# Mass ratio from an envelope's kink

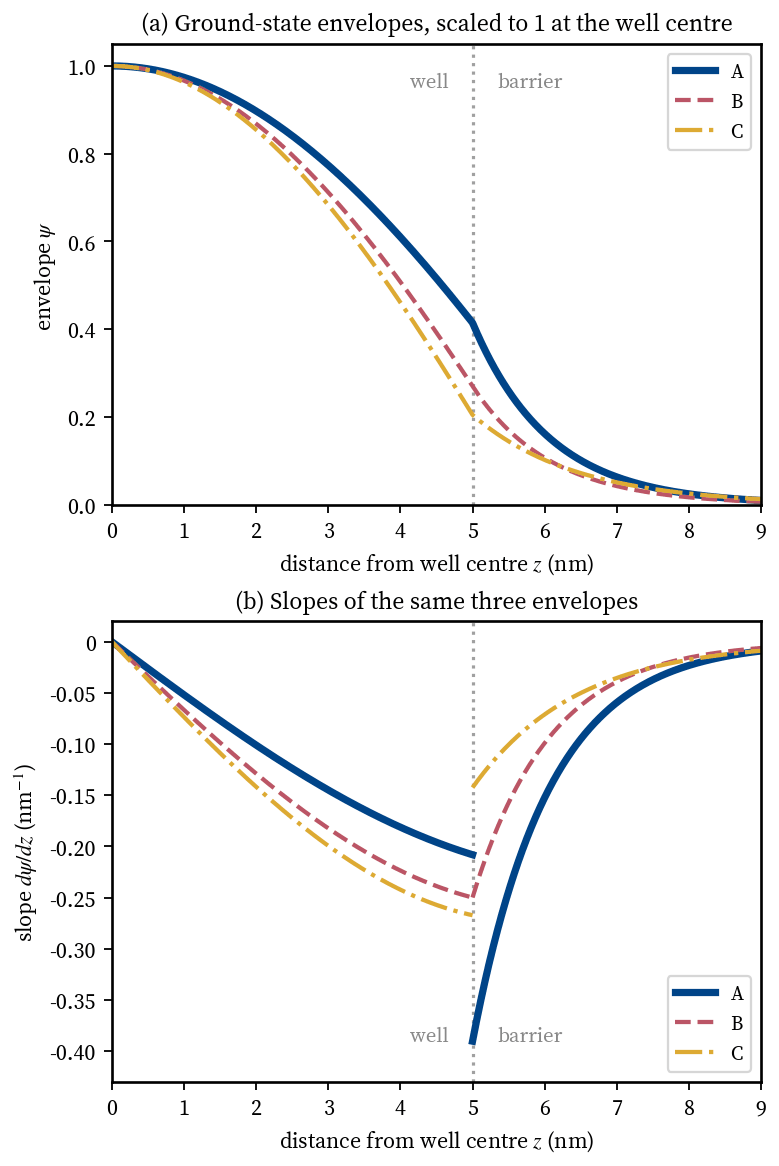

**Claim:** The jump in an envelope's slope at a heterointerface gives the ratio of barrier mass to well mass.

**Where it fails:** Follow the dashed curve B through the dotted line in panel (b). Its slope has a corner there but no jump, so the claim assigns the two layers equal masses.

The masses can also be found without using the interface condition. All three curves are calculated ground states of a 10 nm square well with 500 meV barriers and a constant mass in each layer. In the well $\psi=\cos kz$; in the barrier it decays as $e^{-\kappa z}$. Inside each layer, the wave equation fixes

$$\frac{m_b}{m_w}=\left(\frac{\kappa}{k}\right)^2\frac{E}{V_0-E},$$

where $m_b$ and $m_w$ are the barrier and well masses, $V_0$ is the barrier height and $E$ the level, both measured from the well bottom.

For B, $E=64.2$ meV. Its height at the interface in panel (a), about 0.27, gives $k=\arccos(0.27)/5\approx0.26$ nm⁻¹. Divide the magnitude of its slope at the dotted line in panel (b) by that height, and $\kappa\approx0.93$ nm⁻¹. The mass ratio is then

$$\left(\frac{0.93}{0.26}\right)^2\frac{64.2}{435.8}\approx1.9.$$

Now take the ratio of the two blue end points at the dotted line, barrier over well. Curve A shows in its jump the mass ratio that B conceals.

A and B have the same masses but different operator orderings. A obeys the BenDaniel–Duke equation, which makes $\psi'/m$ continuous. B comes from placing $1/m$ outside both derivatives, which makes $\psi'$ itself continuous; it is not a solution of the BenDaniel–Duke model.

The jump therefore measures the mass ratio only once the ordering is known. With $E$ and $V_0$ given, the shape within the layers supplies the masses, and the jump is left free to test the ordering.